**Non-uniqueness of force constants fitted to frequencies**

A harmonic model can reproduce every phonon frequency of a crystal and still have the wrong force constants. This section derives the transformation responsible, applies it to longitudinal waves along [100] in zinc blende, and shows how scattering intensities settle whether a mode at X belongs to the cation or the anion.

**1. Premises and conventions**

Let atom κ in the cell at lattice vector R have mass M_κ and equilibrium position R + τ_κ. Displacements are written as

u_κ(R) = M_κ^(−1/2) e_κ exp[iq·(R + τ_κ) − iωt].

With harmonic force constants Φ_αβ(κ, κ′; R), the equation of motion is D(q)e = ω²e, where

D_κα,κ′β(q) = (M_κ M_κ′)^(−1/2) Σ_R Φ_αβ(κ, κ′; R) exp[iq·(R + τ_κ′ − τ_κ)].

The Φ are assumed to decay fast enough for D to be smooth in q. They are real, symmetric under exchange of the two atoms, invariant under the space group, and give no force under a uniform translation. In terms of D these properties read:

(a) D† = D.
(b) D(−q) = D(q)*.
(c) D(q + G) = σ† D(q) σ for each reciprocal-lattice vector G, with σ = diag[exp(iG·τ_κ)].
(d) D(Sq) = Γ D(q) Γ† for each space-group operation g with rotational part S, where Γ(g, q) is the unitary matrix by which g acts on the e_κ.
(e) D(0)v = 0 for each v in the space V of uniform translations, whose vectors have components v_κα = √M_κ t_α.

Conversely, a smooth D obeying (a)–(e) defines admissible force constants through the inverse Fourier transform

Φ_αβ(κ, κ′; R) = √(M_κ M_κ′) ⟨D_κα,κ′β(q) exp[−iq·(R + τ_κ′ − τ_κ)]⟩,

where ⟨ ⟩ is the average over the Brillouin zone.

**2. The transformation**

Let U(q) be smooth and unitary, with

U(−q) = U(q)*,
U(q + G) = λ σ† U(q) σ,
U(Sq) Γ = μ Γ U(q),
U(0)V = V.

Here λ and μ are phase factors independent of q; they may depend on G and on g. The choice λ = μ = 1 is the case in which U is periodic and commutes with the space-group action. Define

D′(q) = U(q) D(q) U†(q).

If D e = ω²e, then D′(Ue) = U D e = ω²(Ue). All frequencies agree at all q, while the eigenvectors change from e to Ue. The five properties survive:

• (a) and (b) follow by taking the adjoint and the complex conjugate.
• For (c), D′(q + G) = λλ* σ†Uσσ†Dσσٰ†U†σ = σ†D′σ, because σσ† = 1 and λλ* = 1.
• For (d), D′(Sq) = U(Sq)ΓDΓ†U†(Sq) = μμ* ΓUDU†Γ† = ΓD′Γ†.
• For (e), U(0) is invertible and maps V onto itself, so U†(0)v lies in V and D′(0)v = U(0)D(0)U†(0)v = 0.

Thus D′ defines admissible force constants Φ′. By the inverse transform, Φ′ = Φ if and only if D′ = D at all q, that is, if and only if U commutes with D at all q. Any other U gives different force constants with identical frequencies, and a fit to frequencies cannot choose between them.

**3. Longitudinal waves along [100] in zinc blende**

Let a be the cubic lattice parameter. Planes of sublattice A (Ga) lie at x = nd and planes of B (As) at x = (n + 1/2)d, with d = a/2. A twofold rotation about a [100] axis through an atom separates longitudinal from transverse motion, so D is a 2 × 2 matrix. Put θ = qd/2. The point X, q = 2π/a, has θ = π/2. The shift G = 2π/d takes θ to θ + π and has σ = diag(1, −1).

The operation S₄ about the same axis reverses x and keeps each sublattice. It sends q to −q and reverses the longitudinal displacement, so Γ = −1. Then D(−q) = D(q), and with (b) D is real. At X,

D(X) = D(−X + G) = σD(−X)σ = σD(X)σ,

so the off-diagonal element vanishes. If the two diagonal elements differ, each longitudinal mode at X moves one sublattice alone. Symmetry fixes these two patterns, but it does not say which has the higher frequency.

The same argument classifies U. The S₄ condition reads U(−q) = μU(q). At q = 0 it gives μ = 1, since U(0) ≠ 0. Hence U(X) = λσU(X)σ, and applying this twice gives λ² = 1. There are two classes:

• λ = +1: U(X) is diagonal, so D′(X) = D(X). Cation and anion character at X are unchanged.
• λ = −1: U(X) is off-diagonal, so the two diagonal elements of D(X) are interchanged. The characters are swapped.

A transformation that strictly commutes with the space-group action therefore cannot swap the characters; one that does so up to the sign λ = −1 must.

**4. Explicit examples**

Take as starting model springs K between adjacent planes, counted per atom of a plane, and M_A ≠ M_B. The equation for an A atom, M_A ü_A = −K(2u_A − u_B,left − u_B,right), and its counterpart for B give

D₁₁ = 2K/M_A, D₂₂ = 2K/M_B, D₁₂ = D₂₁ = −2K cos θ/√(M_A M_B).

With M = M_A + M_B, define

ω₀² = 2KM/(M_A M_B), δ = (M_A − M_B)/M, η = 2√(M_A M_B)/M,

so that δ² + η² = 1. In terms of the Pauli matrices σ_z and σ_x,

D = (ω₀²/2)[1 − δσ_z − η cos θ σ_x],
ω² = (ω₀²/2)[1 ± √(δ² + η² cos²θ)].

*Class λ = +1.* Let U be the rotation with rows (cos φ, −sin φ) and (sin φ, cos φ), where φ = ε sin²θ cos θ and ε is a real number. It is the identity at q = 0. The shift θ → θ + π reverses φ, which is the action of σUσ. Multiplying out,

D′₁₁ = (ω₀²/2)[1 − δ cos 2φ + η cos θ sin 2φ].

To first order in ε this differs from D₁₁ by

ε ω₀² η sin²θ cos²θ = (ε ω₀² η/8)(1 − cos 4θ).

Since 4θ = 2qd, A planes a distance 2d apart acquire a coupling that the starting model lacks. The frequencies do not move.

*Class λ = −1.* Let h = √(η² + 4δ² sin²θ) and consider

D″ = (ω₀²/2)[1 − δ cos 2θ σ_z − h cos θ σ_x].

Associate with D and D″ the two-component vectors p = (δ, η cos θ) and p″ = (δ cos 2θ, h cos θ). Their lengths agree:

|p″|² = δ²(cos²2θ + 4 sin²θ cos²θ) + η² cos²θ = δ² + η² cos²θ = |p|²,

because 4 sin²θ cos²θ = sin²2θ. For a unit vector n, the matrix N = n_z σ_z + n_x σ_x obeys N² = 1 and turns p into 2(n·p)n − p, its mirror image about n. This image is p″ when n points along

p + p″ = cos θ (2δ cos θ, η + h).

Dropping the common factor cos θ, which does not affect the reflection, gives

U = [2δ cos θ σ_z + (η + h)σ_x] / √[4δ² cos²θ + (η + h)²],

and D″ = UDU†. At cos θ = 0 this holds by continuity. Since η > 0, both h and U are smooth. The required conditions hold:

• U is real and even in q.
• Under θ → θ + π the σ_z term changes sign and the σ_x term does not, so U(q + G) = −σU(q)σ.
• At q = 0, U = δσ_z + ησ_x, which leaves (√M_A, √M_B) unchanged.

At X, U = σ_x, and the diagonal elements are interchanged.

The new force constants follow by Fourier analysis. Between neighbouring planes of the same sublattice, a distance d apart,

Φ″_AA(d) = −M_A ω₀² δ/4 = K(M_B − M_A)/(2M_B),
Φ″_BB(d) = +M_B ω₀² δ/4 = −K(M_B − M_A)/(2M_A).

Both are zero in the starting model. The nearest-plane constant changes from −K to −K″, with

K″/K = (2/πη) ∫₀^π cos²θ h(θ) dθ.

**5. How intensities remove the freedom**

If the frequencies and the orthonormal eigenvectors are known at all q, then D = Σ_j ω_j² e_j e_j† is known, and so are the force constants. Intensities can supply the eigenvectors. Let the scattering vector be Q = q + G on the [100] line, with G = 2πm/d and integer m. Let f_A and f_B be known, real, nonzero scattering amplitudes that include the Debye–Waller factors, and assume that each has the same value at the even-m and odd-m scattering vectors being compared. After division by Q² and by the thermal and 1/ω_j factors, the one-phonon intensity on an absolute scale is

S_j^± = (f_A e_Aj/√M_A ± f_B e_Bj/√M_B)²,

with the upper sign for even m and the lower for odd m. Put P_κ = f_κ²/M_κ. Using e_Aj² + e_Bj² = 1,

(S_j⁺ + S_j⁻)/2 = P_B + (P_A − P_B)e_Aj²,
S_j⁺ − S_j⁻ = 4f_A f_B e_Aj e_Bj/√(M_A M_B).

If P_A ≠ P_B, the first relation gives e_Aj² and the second gives the relative sign of the components. The eigenvector is then fixed up to an overall sign, which cancels in e_j e_j†.

**6. Numerical illustration: GaAs at X**

The masses are M_Ga = 69.723 amu and M_As = 74.922 amu. The nearest-plane model is an assumed one. Its zone-centre longitudinal frequency ω₀ is set to the compiled LO value, 293 cm⁻¹ (listed by Han 2011), which gives K = 91.3 N/m. At X both models have the longitudinal frequencies

ω₀√(M_As/M): 210.9 cm⁻¹,
ω₀√(M_Ga/M): 203.4 cm⁻¹.

In the starting model D the upper mode moves Ga alone and the lower mode As alone. In D″ the upper mode moves As alone and the lower mode Ga alone. The force constants that accomplish the swap are

Φ″_GaGa(d) = 3.17 N/m,
Φ″_AsAs(d) = −3.41 N/m,
K″/K = 1.00065.

Same-sublattice constants below a twentieth of K in magnitude, together with the accompanying changes in the other constants, thus reverse the assignment without moving any longitudinal frequency along [100].

How does the character of the upper mode differ between the two models as q approaches X? The plot shows the Ga weight e_Ga² of its normalised eigenvector for D and D″, with the masses fixed at the values for GaAs. The two weights move apart towards X, where the weight reaches 1 for D and 0 for D″, although the frequencies agree at every q.

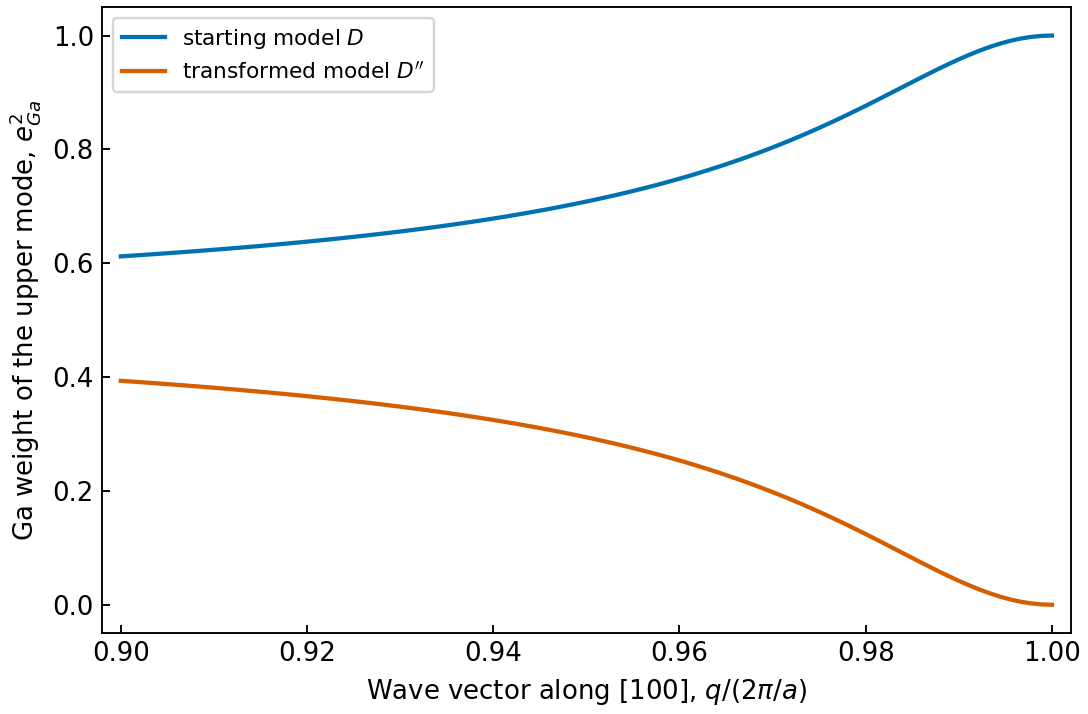

For an assumed amplitude ratio f_Ga/f_As = 1.1, the reduced intensity of the upper mode divided by that of the lower is P_Ga/P_As = 1.30 for D and P_As/P_Ga = 0.769 for D″. A ratio above 1 assigns the upper mode to the cation, and a ratio below 1 assigns it to the anion.